FIXED OXIDE AND SNOWPLOUGHED NITROGEN LAYER IN DIFFUSION-CONTROLLED SILICIDE GROWTH

A planar stack runs in the order metal, barrier, silicide, silicon. The silicide has thickness x, the barrier thickness w, and t is the time since x = 0. The ratio of permeabilities is p = P_s/P_b, with s for silicide and b for barrier. Without a barrier the silicide grows as x² = Kt. With one, two laws hold:

fixed barrier, w constant:
x² + 2pwx = Kt    (1)

accumulating barrier, w = sx:
x² = Kt/(1 + sp)    (2)

The comments below supply the premises and the steps, each beside the phrase it explains.

▸ Beside "metal diffuses through both layers"

Premise: in the barrier and in the silicide the metal atoms alone move. They leave the metal film, cross the barrier, cross the silicide and form new silicide at the silicon face. The barrier and the existing silicide therefore stay in contact as one resting lattice. The flux J, in atoms per area and time, is measured relative to this lattice and counted positive towards the silicon.

Further premises: the temperature is constant, the silicon supply does not run out, and the silicide contains n_s metal atoms per volume. Each metal atom that arrives adds the volume 1/n_s, so

n_s dx/dt = J.

▸ Beside "permeability"

Let μ be the chemical potential of the metal atoms and z the distance from the metal film. An atom of mobility M drifts at the velocity −M dμ/dz. With n metal atoms per volume the flux is

J = −P dμ/dz,  P = nM = nD/(k_B T).

The last form uses the Nernst–Einstein relation M = D/(k_B T), where D is the diffusion coefficient averaged over all metal atoms of the layer. Hence

p = n_s D_s/(n_b D_b).

The ratio p thus contains the metal densities as well as the diffusion coefficients.

The potential μ is used because local equilibrium makes it continuous at an interface between two phases. The concentration may jump there, so concentration differences across the two layers cannot simply be added.

▸ Beside "the layers act in series"

Premise: the metal density inside each layer is constant in time. Conservation of metal then gives ∂J/∂z = 0, and the same J passes through both layers. Premise: P_b and P_s are constants.

Call the potential μ_M at the metal film, μ_i between barrier and silicide, and μ_R at the silicon face. Integrating the flux law across each layer gives

μ_M − μ_i = Jw/P_b,
μ_i − μ_R = Jx/P_s.

Addition removes the unknown μ_i. With Δμ = μ_M − μ_R,

J = Δμ/(w/P_b + x/P_s) = P_s Δμ/(x + pw).    (3)

So a barrier of thickness w resists the flux as much as a silicide layer of thickness pw.

The constancy of P_s matters here. If P_s depended on μ, the silicide would obey Jx = ∫P_s dμ between μ_R and μ_i. A barrier shifts μ_i, so it could change the mean permeability of the silicide.

▸ Beside "the driving force is constant"

Premise: the reactions at the metal face and at the silicon face are fast enough to keep local equilibrium. Then μ_M and μ_R are fixed by the phases that meet there. For the accumulating barrier a further premise is needed: nitrogen does not diffuse within the metal film. The metal ahead of the barrier then keeps its original composition, and μ_M stays constant while nitrogen collects behind it.

Inserting (3) into the growth condition gives

dx/dt = K/[2(x + pw)],  K = 2P_s Δμ/n_s.    (4)

For w = 0 this is 2x dx = K dt, which integrates to x² = Kt. This fixes the meaning of K and the factor 2 in it.

▸ Beside "integrating"

The rate in (4) is positive, so x rises steadily and can serve as a clock. Let w be any function of x. Separation of the variables, with x = 0 at t = 0, gives

Kt = x² + 2p ∫₀ˣ w(x′) dx′ = x² + 2p w̄ x,    (5)

where w̄ is the barrier thickness averaged over the silicide thickness from 0 to x. Two barriers with the same p and the same w̄ therefore delay the growth to x by the same time, whatever their thicknesses were on the way. Laws (1) and (2) are two cases of (5).

▸ Beside "a fixed barrier gives linear-parabolic growth"

For constant w the average is w̄ = w, and (5) becomes (1). Completing the square gives (x + pw)² = Kt + (pw)². Since x cannot be negative, the positive root applies:

x = √(Kt + (pw)²) − pw.

Two limits follow for w > 0.

• As t → 0, x/t → K/(2pw). The initial rate is finite, because the barrier limits the flux even when the silicide has no thickness.

• As t → ∞ with metal still present, √(Kt) − x → pw. The barrier costs a bounded amount of silicide, and the ratio x/√(Kt) tends to 1.

▸ Beside "w = sx"

This proportionality follows from two conservation laws. Let the metal film contain n_M metal atoms and C₀ nitrogen atoms per volume, and the barrier n_b and C_b. Premises: these four densities are constant, the silicide takes up no nitrogen, no nitrogen escapes, and no barrier exists at t = 0.

While a metal thickness dy is consumed, the barrier grows by dw at its metal face and the silicide by dx at its silicon face. Then

nitrogen:  C₀ dy = C_b dw,
metal:  n_M dy = n_s dx + n_b dw.

The last term counts metal that stays behind in the new barrier and never reaches the silicide. Substituting dy = (C_b/C₀) dw into the metal balance gives

s = dw/dx = C₀ n_s/(C_b n_M − C₀ n_b).    (6)

All quantities on the right are constant, and w = 0 at x = 0, so w = sx.

The denominator is positive when C_b/n_b > C₀/n_M. In words, the barrier must hold more nitrogen per metal atom than the film does. This is the precise sense in which the layer has to be nitrogen-rich.

The barrier is snowploughed in this sense: the boundary with the metal film advances into the film and gathers the nitrogen it meets. The nitrogen itself needs no long-range diffusion.

▸ Beside "growth remains parabolic"

Put w = sx into the rate law (4):

dx/dt = K/[2(1 + sp)x].

Integration from x = 0 gives (2). The parabola survives because both resistances grow in proportion. By (3) the barrier takes the fraction pw/(x + pw) of the potential drop Δμ. For w = sx this fraction is sp/(1 + sp) at every thickness. For a fixed barrier it falls as x grows.

The converse also holds under the same premises. Suppose x² = K′t from the start, with K′ constant. Then dx/dt = K′/(2x), and comparison with (4) gives

w = (K/K′ − 1)x/p.

Growth that is parabolic from the start thus requires a barrier proportional to the silicide thickness, with w = 0 as the case K′ = K.

▸ Beside "1 + sp", where 1 + 2sp seems to appear

Setting w = sx in the integrated law (1) gives (1 + 2sp)x² = Kt, which contradicts (2). The error is the order of the steps. Law (1) was integrated with w held constant, so this substitution assigns the final barrier thickness to the whole history. The accumulating barrier has the average

w̄ = (1/x) ∫₀ˣ sx′ dx′ = sx/2,

and 2pw̄x = spx². The factor 2 cancels against the average ½.

▸ Beside "the two cases can be told apart"

Let a fixed oxide of thickness w₀ and permeability ratio p₀ lie in series with a nitrogen layer of thickness sx and ratio p. The resistances add as before, so pw in (4) is replaced by p₀w₀ + psx. Integration and division by Kx give

t/x = 2p₀w₀/K + (1 + sp)x/K.    (7)

A plot of t/x against x is a straight line. The fixed oxide sets its intercept, and the snowploughed layer raises its slope. The slope alone does not separate K from sp. A second film without nitrogen but with the same K has the slope 1/K, and the ratio of the two slopes is 1 + sp.

A second test compares the times t and 4t. Under (2) the thickness doubles. Under (1), reaching 2x takes Kt = 4x² + 4pwx, which is less than 4(x² + 2pwx). A fixed barrier therefore lets the thickness more than double in four times the time.

▸ Beside "which barrier is worse?"

Take equal K and p for a fixed barrier w and an accumulating barrier sx. By (5), the time to reach x with the fixed barrier exceeds that with the accumulating one by

px(2w − sx)/K.

This is positive for x < 2w/s and negative beyond. The curves cross at x = 2w/s, when the accumulated layer is twice as thick as the fixed one. Its average thickness up to that point equals w, as (5) demands. The crossing time is

t_c = (1 + sp)(2w/s)²/K.

Before t_c the fixed barrier gives the thinner silicide. After t_c the snowploughed one does.

▸ Beside "for example": a nitrogen-rich layer during nickel silicidation

Consider a model nickel film of thickness 50 nm that contains nitrogen, on silicon, in an isothermal anneal. All material parameters are assumed, and the results belong to the model.

Assumed metal densities: n_M = 90 nm⁻³ in the film, n_s = 60 nm⁻³ in the silicide, n_b = 70 nm⁻³ in the nitrogen-rich layer.
Assumed nitrogen densities: C₀ = 1 nm⁻³ in the film, C_b = 20 nm⁻³ in the nitrogen-rich layer.
Assumed transport: K = 20 nm²/s and p = 40.

For comparison, a nitrogen-free film has a fixed oxide of assumed thickness w = 0.5 nm, with the same K and p assumed.

Equation (6) gives s = 0.0347, so sp = 1.39. The parabolic constant falls from K to K/(1 + sp) = 8.38 nm²/s. The silicide thicknesses are:

after 60 s
  no barrier: 34.6 nm
  fixed oxide: 20 nm
  nitrogen layer: 22.4 nm

after 240 s
  no barrier: 69.3 nm
  fixed oxide: 52.1 nm
  nitrogen layer: 44.8 nm

The order of the two barriers reverses between these times, at t_c = 99.2 s. In four times the time the silicide under the nitrogen layer doubles, while that under the fixed oxide grows by the factor 2.61.

Compared with the nitrogen layer, the fixed oxide gives the thinner silicide before t_c and the thicker one afterwards, while both barriers keep x below its barrier-free value. The figure shows x against t for the three cases, with K = 20 nm²/s and p = 40 held fixed, w = 0.5 nm for the oxide and s = 0.0347 for the nitrogen layer. The vertical line marks t_c, where the two barrier curves cross.

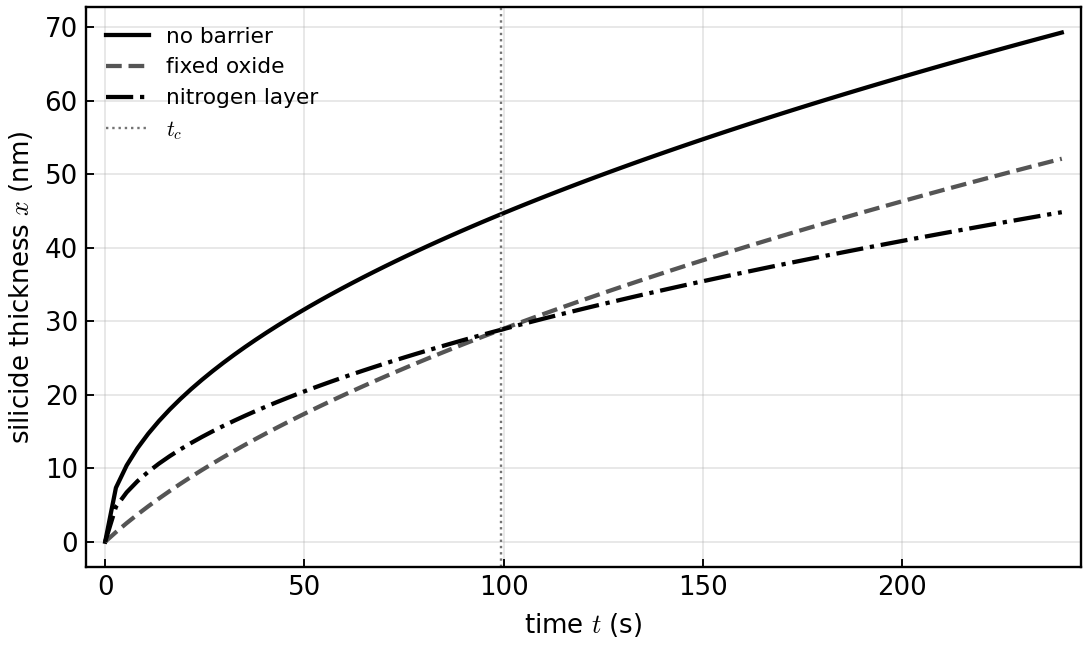

At the later time the nitrogen layer is 1.56 nm thick. It makes up the fraction 0.0335 of the combined thickness of barrier and silicide, yet takes the fraction 0.581 of the potential drop. The faulty factor 1 + 2sp would have given 35.7 nm of silicide instead of 44.8 nm.

The metal consumed by then is y = C_b w/C₀ = 31.1 nm with the nitrogen layer and y = n_s x/n_M = 34.7 nm with the fixed oxide. Both are below the film thickness, so the premise of remaining metal is met throughout.